# Feed ratio and deposit yield in hydrogen reduction of a halide

A metal M is deposited from its gaseous halide by

$$\mathrm{MX}_n(g)+\tfrac n2\,\mathrm{H_2}(g)\rightleftharpoons \mathrm{M}(s)+n\,\mathrm{HX}(g).$$

Which inlet ratio $r=\mathrm{H_2}/\mathrm{MX}_n$ gives the most solid per mole of total feed? At equilibrium the answer is $r=n/2$, whatever the value of the equilibrium constant. The derivation below stops at several points for you to predict the next step.

## 1. Premises and conventions

- Temperature $T$ and total pressure $P$ are fixed.
- The reaction above is the sole reaction, with integer $n\ge 1$.
- The gas is an ideal mixture. The solid is pure M with activity 1.
- The feed contains $\mathrm{MX}_n$ and $\mathrm{H_2}$, with no HX and no inert gas.
- The activity of gas $i$ is $y_iP/P^\circ$, where $y_i$ is its mole fraction and $P^\circ$ the standard pressure. The equilibrium constant $K>0$ refers to the reaction as written, per mole of $\mathrm{MX}_n$.

Write $m=n/2$. Take one mole of feed, containing $a$ moles of halide and $1-a$ moles of hydrogen, with $0<a<1$. All amounts below are in moles per mole of feed. Then

$$r=\frac{1-a}{a},\qquad a=\frac1{1+r}.$$

Let $\xi$ be the amount of solid formed. The gas amounts are

$$u=a-\xi\ (\mathrm{MX}_n),\qquad v=1-a-m\xi\ (\mathrm{H_2}),\qquad w=2m\xi\ (\mathrm{HX}).$$

**Predict:** does the total amount of gas at a given $\xi$ depend on the feed composition $a$?

Adding the three amounts gives

$$N=u+v+w=1+(m-1)\xi .$$

The composition $a$ cancels, so $N$ stays constant when the feed is varied at fixed $\xi$.

## 2. One equilibrium for each feed

Inserting $y_i=n_i/N$, with $n_i$ the amount of gas $i$, into the reaction quotient gives

$$Q(\xi,a)=\frac{w^{2m}}{u\,v^m}\,N^{1-m}\left(\frac P{P^\circ}\right)^{m-1}.$$

The exponent of $P/P^\circ$ is the change in gas moles, $2m-1-m=m-1$. Equilibrium requires $Q=K$.

**Predict:** at fixed $a$, can two different values of $\xi$ satisfy $Q=K$?

Differentiate $\ln Q$ with respect to $\xi$, using $u'=-1$, $v'=-m$, $w'=2m$ and $N'=m-1$:

$$\frac{\partial\ln Q}{\partial\xi}=\frac1u+\frac{m^2}{v}+\frac{4m^2}{w}-\frac{(m-1)^2}{N}.$$

To find the sign, set $s=(m-1)/N$. Since $-1-m+2m=m-1$ and $u+v+w=N$, the right side equals a sum of squares with positive weights:

$$u\left(-\frac1u-s\right)^2+v\left(-\frac mv-s\right)^2+w\left(\frac{2m}{w}-s\right)^2 .$$

All three squares could vanish together only if $-1/u$, $-m/v$ and $2m/w$ were equal. The first two are negative and the third is positive, so the sum is strictly positive. Thus $Q$ rises strictly with $\xi$.

The allowed range is $0<\xi<\min(a,(1-a)/m)$. At its lower end $w\to0$ and $Q\to0$. At its upper end at least one reactant vanishes while $w$ and $N$ stay positive, so $Q\to\infty$. Each feed therefore has exactly one equilibrium extent. Call it $D(a)$: it is the deposit per mole of inlet gas.

## 3. Vary the feed at fixed deposit

Solving $Q=K$ for $D(a)$ is unnecessary. Hold $\xi$ fixed instead, and ask which feed makes that deposit easiest to reach.

**Predict:** which factors of $Q$ still change when $a$ changes at fixed $\xi$?

The factors $w$, $N$ and $P/P^\circ$ stay constant, so $u$ and $v$ alone matter. With $\partial u/\partial a=1$ and $\partial v/\partial a=-1$,

$$\frac{\partial\ln Q}{\partial a}=-\frac1u+\frac mv=\frac{mu-v}{uv}.$$

The numerator is

$$m(a-\xi)-(1-a-m\xi)=(1+m)a-1,$$

because the two terms in $\xi$ cancel. Hence

$$\frac{\partial\ln Q}{\partial a}=\frac{(1+m)a-1}{uv}.$$

At every fixed $\xi$, $Q$ falls with $a$ below

$$a_0=\frac1{1+m}$$

and rises with $a$ above it. The corresponding ratio is $r_0=(1-a_0)/a_0=m=n/2$.

## 4. From lowest quotient to greatest deposit

Take a feed $a_1\ne a_0$ and let $\xi_1=D(a_1)$. Choose $a_2$ closer to $a_0$ on the same side, or equal to $a_0$.

First check that $\xi_1$ is an allowed extent for $a_2$. At $a_1$ both reactants remain, so $\xi_1<a_1$ and $m\xi_1<1-a_1$. Adding these inequalities gives $(1+m)\xi_1<1$, which means

$$\xi_1<a_0\qquad\text{and}\qquad m\xi_1<\frac m{1+m}=1-a_0.$$

Both reactant amounts are thus positive at $a_1$ and at $a_0$. They are linear in $a$, so they are positive at $a_2$ as well.

**Predict:** with feed $a_2$ and extent $\xi_1$, is the system at equilibrium, or will it deposit more solid?

Section 3 gives $Q(\xi_1,a_2)<Q(\xi_1,a_1)=K$. Since $Q$ rises with $\xi$, equality with $K$ is reached at a larger extent:

$$D(a_2)>D(a_1).$$

The deposit per mole of feed therefore increases strictly as the feed approaches $a_0$ from either side. Its unique maximum is at

$$\boxed{\left(\frac{\mathrm{H_2}}{\mathrm{MX}_n}\right)_{\text{inlet}}=\frac n2}$$

for every $K>0$ and every fixed $P$.

## 5. What excess hydrogen does

The fraction of halide converted to solid is $x=\xi/a=(1+r)\xi$.

**Predict:** beyond $r=n/2$ the deposit per mole of feed falls. Does $x$ fall too?

Divide each gas amount by $a$. The powers of $a$ cancel in $Q=K$, leaving

$$(2mx)^{2m}=\kappa\,(1-x)(r-mx)^m\,[1+r+(m-1)x]^{m-1},\qquad \kappa=K\left(\frac P{P^\circ}\right)^{1-m}.$$

Put $V=r-mx$ and $S=1+r+(m-1)x=V+(1-x)+2mx$. At fixed $x$, the logarithm of the right side has the $r$-derivative

$$\frac mV+\frac{m-1}{S}=\frac{(2m-1)V+m(1-x+2mx)}{VS}>0,$$

since $2m=n\ge1$. Raising $r$ at fixed $x$ thus lowers $Q$ below $K$, and the reaction proceeds to a larger $x$. Excess hydrogen raises the fractional use of halide, while the deposit per mole of total feed, $D=x/(1+r)$, declines.

## 6. Illustration: tantalum from TaCl₅ and H₂

For

$$\mathrm{TaCl_5}(g)+\tfrac52\mathrm{H_2}(g)\rightleftharpoons\mathrm{Ta}(s)+5\,\mathrm{HCl}(g),$$

$n=5$ and $m=5/2$, so the optimum is $r=5/2$, or $a_0=2/7$.

Consider a model system at a fixed temperature where the equilibrium constant has the assumed value $K=$ 0.1. The total pressure is 10 kPa and the standard pressure is 100 kPa. Then $\kappa=K(P/P^\circ)^{-3/2}=$ 3.16, and the equation to solve is

$$(5x)^5=\kappa(1-x)\left(r-\tfrac52x\right)^{5/2}\left(1+r+\tfrac32x\right)^{3/2}.$$

**Predict:** among the ratios 1, 5/2, 5 and 10, which gives the largest $D$, and which gives the largest $x$?

Solving for $x$ and dividing by $1+r$ gives:

| Inlet H₂/TaCl₅ | Fraction of TaCl₅ converted, $x$ | Ta per mole of feed, $D$ (mol) |
|---|---:|---:|
| 1 | 0.212 | 0.106 |
| 5/2 | 0.417 | 0.119 |
| 5 | 0.663 | 0.111 |
| 10 | 0.913 | 0.0830 |

The largest deposit occurs at 5/2, while the largest fractional use occurs at 10. Going from 5/2 to 10 multiplies the fractional use by 2.19 and the deposit per mole of feed by 0.696.

As a check at the optimum, the gas from one mole of feed contains 0.166 mol TaCl₅, 0.416 mol H₂ and 0.596 mol HCl, a total of 1.18 mol. Inserting the unrounded amounts into $Q$ returns 0.100, the assumed $K$. In this model, the stoichiometric feed yields 0.119 mol of solid tantalum per mole of inlet gas.

The deposit per mole of feed, $D$, is plotted against the inlet ratio $r$ for three values of $K$, with the total pressure held at 10 kPa and the standard pressure at 100 kPa. A larger $K$ raises the whole curve, but every maximum lies at $r=5/2$, marked by the vertical line.

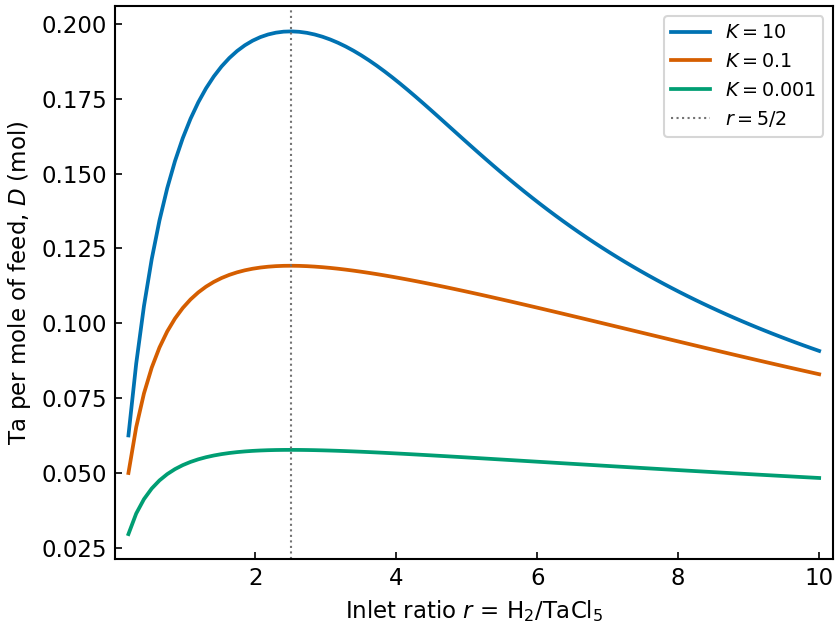

